\section*{Mean lift of an oscillating squeeze film with the suction removed}

\textbf{Premises and conventions.} I take a flat, rigid, circular tool face of radius $R$, parallel to a flat, rigid, impermeable fused silica surface. The gap is filled with slurry, which I model as a homogeneous Newtonian liquid of constant viscosity $\mu$ and constant density $\rho$. The height coordinate is $z$, with the silica at $z=0$ and the tool at $z=h(t)$. The radial coordinate is $r$. The gap is prescribed as
\begin{equation}
h(t)=h_0\,[1+\varepsilon\cos(2\pi f t)],\qquad 0<\varepsilon<1 ,
\label{gap}
\end{equation}
so that $h_0$ is its time average and $\varepsilon h_0$ its amplitude. A dot denotes $d/dt$.

Pressure $p$ is gauge pressure, measured from the ambient pressure of the surrounding slurry. Lift is the upward force of this gauge pressure on the tool. My further premises are:
\begin{itemize}
\item no slip on both walls;
\item no fluid inertia;
\item a thin film, $h\ll R$, with $p=0$ at the rim $r=R$;
\item a cavitation rule: wherever the full-film solution gives $p<0$, I replace it by $p=0$;
\item a refilling rule: the gap is full of slurry again each time closing begins.
\end{itemize}
The last item is a separate premise, and I return to it once the flow is known.

\section*{Pressure in the full film}

In a thin film without inertia, pressure is uniform across the gap and the radial force balance is
\begin{equation}
\mu\,\frac{\partial^2 u}{\partial z^2}=\frac{\partial p}{\partial r},
\label{mom}
\end{equation}
where $u$ is the radial velocity. The right side does not depend on $z$. Two integrations with $u=0$ at $z=0$ and $z=h$ give
\begin{equation}
u=\frac{1}{2\mu}\frac{\partial p}{\partial r}\,z(z-h).
\label{u}
\end{equation}
The outward volume flux per unit length of circumference is then
\begin{equation}
q=\int_0^h u\,dz=-\frac{h^3}{12\mu}\frac{\partial p}{\partial r}.
\label{q}
\end{equation}

Next I use volume conservation. A cylinder of radius $r$ inside the film holds the volume $\pi r^2h$. With constant density, the growth of this volume plus the outflow through its side vanishes:
\begin{equation}
\pi r^2\dot h+2\pi r q=0\quad\Longrightarrow\quad q=-\frac{r\dot h}{2}.
\label{cont}
\end{equation}
Equating the two expressions for $q$ gives
\begin{equation}
\frac{\partial p}{\partial r}=\frac{6\mu r\dot h}{h^3}.
\label{grad}
\end{equation}
I integrate from $r$ to the rim, where $p=0$:
\begin{equation}
p(r,t)=-\frac{3\mu\dot h}{h^3}\,(R^2-r^2).
\label{p}
\end{equation}
The sign is as it should be: closing means $\dot h<0$, and the liquid being pressed out holds a positive pressure.

The full-film force follows by integration over the disk. Since
\begin{equation}
\int_0^R(R^2-r^2)\,2\pi r\,dr=2\pi\left(\frac{R^4}{2}-\frac{R^4}{4}\right)=\frac{\pi R^4}{2},
\end{equation}
I obtain
\begin{equation}
F(t)=-\frac{3\pi\mu R^4}{2}\,\frac{\dot h}{h^3}.
\label{F}
\end{equation}

\section*{What the thin-film premise leaves out}

I can check this premise against the Stokes equations. Inserting (\ref{grad}) into (\ref{u}) gives $u=-3\dot h\,r\,z(h-z)/h^3$. Incompressibility, with zero vertical velocity at the silica, then gives
\begin{equation}
w=\dot h\left(\frac{3z^2}{h^2}-\frac{2z^3}{h^3}\right),
\label{w}
\end{equation}
which equals $\dot h$ at the tool, as required. Because $u$ is proportional to $r$, the radial viscous term $\mu\,\partial_r[(1/r)\partial_r(ru)]$ vanishes identically. Because $w$ depends on $z$ alone, the vertical Stokes equation reads $\partial_z p=\mu\,\partial_z^2w$. It adds to (\ref{p}) the pressure
\begin{equation}
\mu\frac{\partial w}{\partial z}=\frac{6\mu\dot h}{h^3}\,z(h-z).
\end{equation}
This addition is zero on both walls, so it changes neither the wall pressure nor the normal viscous stress there. It does violate $p=0$ across the rim, by at most $3\mu|\dot h|/(2h)$, reached at mid-gap. Divided by the centre pressure $3\mu|\dot h|R^2/h^3$, this mismatch is $h^2/(2R^2)$. The condition $h\ll R$ therefore enters through the rim condition.

\section*{Why the full film has no mean lift}

The force (\ref{F}) is a total time derivative:
\begin{equation}
F(t)=\frac{d}{dt}\left[\frac{3\pi\mu R^4}{4h^2}\right],
\label{total}
\end{equation}
because $d(h^{-2})/dt=-2\dot h/h^3$. The bracket depends on the gap alone, and the gap returns to its starting value after the period $1/f$. Hence
\begin{equation}
\langle F\rangle=f\int_0^{1/f}F\,dt=0 .
\label{zero}
\end{equation}
The large force near the smallest gap does not upset this balance. It pushes during closing and pulls equally during opening. For the incompressible full film without inertia, a mean lift thus needs something that treats the two strokes differently. Here that is cavitation.

\section*{Removing the suction}

In (\ref{p}) the factor $R^2-r^2$ is positive everywhere inside the rim. The sign of $p$ is therefore the sign of $-\dot h$ over the whole disk at once. The rule ``negative pressure becomes zero'' switches the entire film: the closing stroke keeps (\ref{F}), and the opening stroke contributes nothing. No boundary between a ruptured and a full region has to be found within the disk.

For the gap (\ref{gap}), closing occupies $0<t<1/(2f)$, during which $h$ falls monotonically from $h_{\max}=h_0(1+\varepsilon)$ to $h_{\min}=h_0(1-\varepsilon)$. The impulse delivered in one period is, by (\ref{total}),
\begin{equation}
J=\int_0^{1/(2f)}F\,dt=\frac{3\pi\mu R^4}{4}\left(\frac{1}{h_{\min}^2}-\frac{1}{h_{\max}^2}\right).
\label{J}
\end{equation}
There are $f$ such impulses per unit time, so the mean lift is $L=fJ$. The difference of inverse squares is
\begin{equation}
\frac{1}{(1-\varepsilon)^2}-\frac{1}{(1+\varepsilon)^2}
=\frac{(1+\varepsilon)^2-(1-\varepsilon)^2}{(1-\varepsilon^2)^2}
=\frac{4\varepsilon}{(1-\varepsilon^2)^2},
\end{equation}
and the factor 4 cancels the one in (\ref{J}):
\begin{equation}
\boxed{\;L=\frac{3\pi\mu R^4 f\,\varepsilon}{h_0^2\,(1-\varepsilon^2)^2}\;}
\label{L}
\end{equation}

Equation (\ref{J}) also tells me what the waveform does. The impulse depends on the two extreme gaps and not on the path between them. Any periodic motion with one monotonic closing stroke and one monotonic opening stroke per period gives the same $L$ for the same $h_{\min}$, $h_{\max}$ and $f$. A faster closing stroke raises the force and shortens its duration in the same proportion.

\section*{The refilling premise}

With $p=0$ everywhere during opening, $\partial p/\partial r=0$, and (\ref{q}) gives no radial inflow. Yet the closing stroke has expelled the volume
\begin{equation}
V=\pi R^2(h_{\max}-h_{\min})=2\pi R^2\varepsilon h_0 .
\label{V}
\end{equation}
The pressure rule by itself does not bring this liquid back. I therefore need the separate premise that slurry replaces the voids at zero gauge pressure before closing starts. Without any replacement, the next closing stroke would merely collapse the voids left by the opening stroke, and the repeated impulse (\ref{J}) would be lost. Formula (\ref{L}) is the lift of a film that is resupplied with $V$ in every period.

\section*{Response to a change of mean gap}

Suppose the drive fixes the amplitude $a=\varepsilon h_0$, while the mean gap can shift. Substituting $\varepsilon=a/h_0$ in (\ref{L}) gives
\begin{equation}
L=3\pi\mu R^4 f\,\frac{a h_0}{(h_0^2-a^2)^2}.
\label{La}
\end{equation}
Differentiating at fixed $a$ and dividing by $L$, I find the stiffness
\begin{equation}
k=-\left(\frac{\partial L}{\partial h_0}\right)_a
=L\,\frac{3h_0^2+a^2}{h_0\,(h_0^2-a^2)}>0 .
\label{k}
\end{equation}
The mean lift falls as the mean gap widens. Against a constant downward load, a slow displacement of the mean gap thus meets a restoring mean force.

\section*{A cavity below ambient pressure}

The zero in the cavitation rule is ambient pressure. I can bound the effect of a lower cavity pressure. Let the floor be $-P$ instead of zero, with the full-film pressure replaced by $-P$ wherever it would fall below that value, and keep the refilling rule. The closing stroke is unchanged. During opening the gauge pressure now lies between $-P$ and zero, so the downward force is at most $\pi R^2P$. Opening lasts half the period for (\ref{gap}), and the new mean lift $L_P$ obeys
\begin{equation}
L-\frac{\pi R^2P}{2}\;\le\;L_P\;\le\;L .
\label{bound}
\end{equation}
Setting $P$ equal to the absolute ambient pressure puts the floor at zero absolute pressure.

\section*{Numerical illustration}

I take a tool of diameter 2\,mm, hence $R=$ 1\,mm, driven at $f=$ 1\,kHz over fused silica. For the model ceria slurry I assume a viscosity of 0.1\,Pa\,s and a density of 1200\,kg\,m$^{-3}$. I also assume a mean gap $h_0=$ 20\,$\mathrm{\mu m}$, a relative amplitude $\varepsilon=$ 0.5 and an absolute ambient pressure of 100\,kPa. The results belong to this model and not to a particular slurry.

The gap runs between 10\,$\mathrm{\mu m}$ and 30\,$\mathrm{\mu m}$. At its widest, the relative rim mismatch $h^2/(2R^2)$ is 4.5 × 10⁻⁴.

For inertia I compare $\rho\,\partial_t u\sim\rho\omega u$, with $\omega=2\pi f$, to $\mu\,\partial_z^2u\sim\mu u/h^2$. The ratio $\rho\omega h^2/\mu$ is 0.068 at the widest gap, which is below one tenth. The convective terms carry the rate $|\dot h|/h$ in place of $\omega$. Its maximum follows from setting the derivative of $\varepsilon\sin\theta/(1+\varepsilon\cos\theta)$ to zero, with $\theta=\omega t$. This gives $\cos\theta=-\varepsilon$ and a largest rate of $\omega\varepsilon/\sqrt{1-\varepsilon^2}$, here 0.577\,$\omega$. On this scale estimate the convective terms do not exceed the order of the unsteady one.

Would the full film call for cavitation at all? As the opening gap passes $h_0$, where $\dot h=\omega\varepsilon h_0$, equation (\ref{p}) gives a centre pressure of $-3\mu\omega\varepsilon R^2/h_0^2$, which is $-$2360\,kPa. This lies below minus the ambient pressure, so an unbroken film would have to carry tension there.

With the suction removed, (\ref{L}) gives
\begin{equation}
L=\text{2.09\,N},
\end{equation}
which is an average of 667\,kPa over the tool face. The refilling premise asks for $V=$ 0.0628\,mm$^3$ of slurry in each period. At fixed amplitude the stiffness (\ref{k}) is 0.454\,N\,$\mathrm{\mu m}^{-1}$.

The push of the closing stroke is mirrored by an equal pull in the full film, whereas with the suction removed only the push remains, and its average over the period is the mean lift $L$, marked by the horizontal line. The curves, which coincide during closing, show the force on the tool over one period of the gap (\ref{gap}), with ambient pressure as the cavitation floor. Held fixed are $R=$ 1\,mm, $f=$ 1\,kHz, $\mu=$ 0.1\,Pa\,s, $h_0=$ 20\,$\mathrm{\mu m}$ and $\varepsilon=$ 0.5.

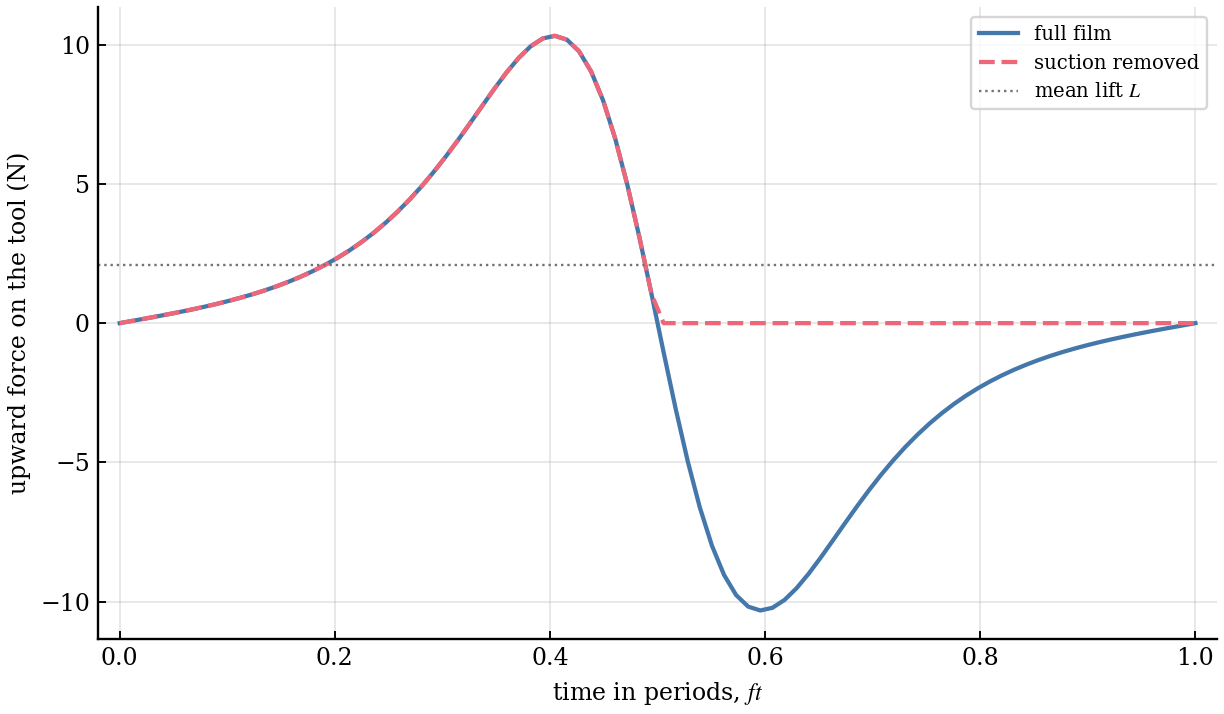

If the cavity sits at zero absolute pressure, the bound (\ref{bound}) lowers the lift by at most 0.157\,N. The mean lift then still lies between 1.94\,N and 2.09\,N.